Drain voltage at which the source barrier disappears

Dear colleague,

In a short n-channel fin, electrons leaving the source climb a potential-energy barrier, and the drain voltage lowers it. The quasi-two-dimensional model gives in closed form the drain voltage at which the barrier is gone. I derive it here from the electrostatics of the fin and then evaluate it for silicon with a gate length of two scale lengths.

1. Premises and conventions

The coordinate x runs from the source end (x = 0) to the drain end (x = L) of the gated region, and y runs across the fin from its centre plane, so the fin occupies −t/2 ≤ y ≤ t/2. The electrostatic potential is φ, the elementary charge is q > 0, and an electron has potential energy −qφ. A minimum of φ along x is therefore a maximum of the electron energy. The premises are these.

(a) The fin is undoped, its mobile charge is left out of the Poisson equation, and nothing varies along the fin height. Hence ∂²φ/∂x² + ∂²φ/∂y² = 0 in the fin.

(b) Equal gates stand on both sides, behind oxides of thickness t_ox that contain no charge. The oxide field points straight across the oxide. I write φ_G for the gate potential corrected by the flat-band offset, so the oxide field vanishes when the fin surface is at φ_G.

(c) The potential across the fin is a parabola, φ(x,y) = φ_c(x) + c(x) y², and the Laplace equation is imposed on the centre plane y = 0.

(d) On the centre plane the source end is held at φ_G + S with S > 0, and the drain end at φ_G + S + V. Here V = V_ds ≥ 0 is the drain voltage, and S does not depend on it.

2. The scale length

Let ε_s and ε_ox be the permittivities of fin and oxide. The normal displacement is continuous at y = t/2, where the parabola has slope c t and height φ_c + c t²/4:

ε_s c t = (ε_ox/t_ox) (φ_G − φ_c − c t²/4).

Collecting the terms in c gives

c (ε_s t t_ox/ε_ox + t²/4) = φ_G − φ_c.

Call the bracket 2λ². Then

λ² = ε_s t t_ox/(2ε_ox) + t²/8   (1)

and c = −(φ_c − φ_G)/(2λ²). On the centre plane the Laplace equation reads d²φ_c/dx² + 2c = 0. With u(x) = φ_c(x) − φ_G it becomes

d²u/dx² = u/λ², with u(0) = S and u(L) = S + V.   (2)

In a long channel, far from both ends, u tends to zero. So φ_G is the long-channel potential, and S is the height of the source end above it.

3. The potential along the channel

Both sinh(x/λ) and sinh((L − x)/λ) solve the differential equation in (2). The first vanishes at the source end and the second at the drain end, so the boundary values fix the combination:

u(x) = [S sinh((L − x)/λ) + (S + V) sinh(x/λ)] / sinh(L/λ).   (3)

For 0 ≤ x ≤ L neither term is negative, and they never vanish together. Hence u > 0, and by (2) d²u/dx² > 0. The slope du/dx therefore increases strictly from source to drain, and u has at most one interior minimum. That minimum exists if and only if the slope is negative at x = 0 and positive at x = L.

4. The condition for the barrier to vanish

Differentiating (3) and setting x = L gives

u′(L) = [(S + V) cosh(L/λ) − S] / [λ sinh(L/λ)].

This is positive, because cosh(L/λ) > 1 and V ≥ 0. The source end therefore decides. There

u′(0) = [S + V − S cosh(L/λ)] / [λ sinh(L/λ)].

The numerator is V − V*, with

V* = S [cosh(L/λ) − 1].   (4)

Three cases follow.

For V < V* the slope at the source is negative, and the potential has an interior minimum below S. Electrons from the source face a barrier.

For V = V* the slope at the source is zero. The minimum has reached x = 0, and (3) reduces to u = S cosh(x/λ).

For V > V* the slope is positive at the source and hence everywhere. The potential rises all the way to the drain, and there is no barrier inside the channel.

So V* is the drain voltage at which the barrier disappears. Solved for length, (4) says that a barrier survives at drain voltage V if and only if L > λ arcosh(1 + V/S).

The result holds off the centre plane too. Inserting c into the parabola gives

φ(x,y) − φ_G = u(x) [1 − y²/(2λ²)].

By (1), 2λ² exceeds t²/4, so the bracket is positive throughout the fin. Along every line of constant y the minimum sits at the same x, and it reaches the source end at the same V*.

5. How the barrier goes to zero

The height of the barrier follows from a conserved quantity. By (2),

d/dx [u² − λ² (u′)²] = 2u′ (u − λ² u″) = 0,

so the bracket has the same value at all x. At the minimum u′ = 0 and the bracket is u_min². At the source it is S² − λ² u′(0)². With λ u′(0) = −(V* − V)/sinh(L/λ), equating the two gives

u_min = √[S² − (V* − V)²/sinh²(L/λ)] for 0 ≤ V ≤ V*.

The positive root applies because u > 0. The barrier on the centre plane, expressed as a voltage, is B = S − u_min:

B(V) = S − √[S² − (V* − V)²/sinh²(L/λ)].   (5)

The energy barrier is qB. It falls steadily as V rises and is zero at V = V*. Expanding the root for small V* − V gives

B ≈ (V* − V)² / [2S sinh²(L/λ)].

The barrier thus meets zero with zero slope.

The position x_m of the minimum follows in the same way. The solution can be written u = S cosh(x/λ) + λ u′(0) sinh(x/λ), and setting its derivative to zero gives

tanh(x_m/λ) = (V* − V) / [S sinh(L/λ)].   (6)

As V approaches V*, x_m moves to the source end, in agreement with section 4.

Equation (5) also says what half the critical voltage does. Put z = (V* − V)²/sinh²(L/λ), so that B = S − √(S² − z). This function of z is strictly convex and zero at z = 0, so dividing z by four divides B by more than four. Going from V = 0 to V = V*/2 does divide z by four. Half of V* therefore removes more than three quarters of the zero-bias barrier.

6. A silicon fin with L/λ = 2 at zero gate bias

We need S. For the model fin I assume two band alignments at zero gate bias. At the source end, the conduction-band edge on the centre plane lies at the source Fermi level. In the long-channel limit, the middle of the gap lies at that same level. The conduction-band edge then drops by half the gap E_g between the long-channel region and the source end, so S = E_g/(2q). The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021), which gives

S = 0.560 V.

Equation (4) then yields

V* = S [cosh(2) − 1] = 1.55 V.

From (5), the barrier qB is 197 meV at V = 0. At V = V*/2, which is 0.773 V, it is 42.2 meV, or 1.6 times the thermal energy at 300 K. At V = V* it is zero.

The full barrier from (5) is compared with its expansion for small V* − V, both plotted as qB against V/V* at L/λ = 2 and S = 0.560 V. At V = 0 the expansion gives only 162 meV, but the curves draw together as V rises and reach zero with zero slope at V*. Most of the barrier is already gone at V*/2.

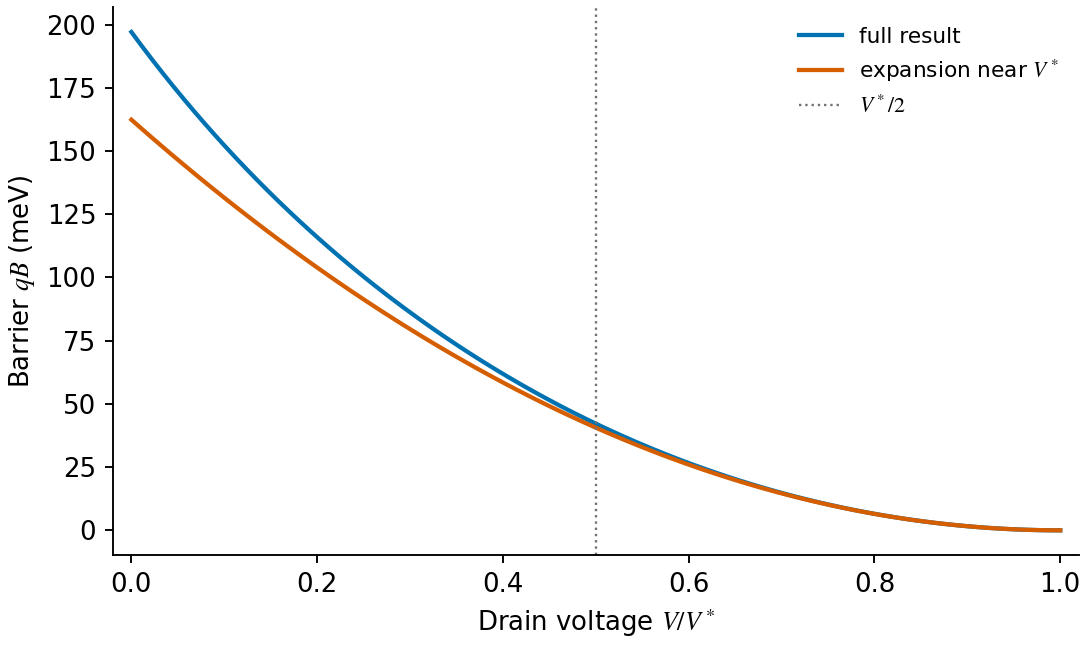

To attach a length to the ratio, take an assumed fin thickness of 8 nm, an assumed oxide thickness of 1 nm and an assumed relative oxide permittivity of 4. With the compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), equation (1) gives λ = 4.44 nm, and the gate length is L = 8.88 nm. These dimensions set the length but do not enter V*, which depends on S and L/λ.

The gate bias enters through S. Raising the gate by ΔV_g raises φ_G by the same amount while the source end stays fixed, so S falls by ΔV_g. As long as S remains positive, V* then falls by ΔV_g [cosh(L/λ) − 1]. For this fin, each millivolt on the gate lowers the critical drain voltage by 2.76 mV.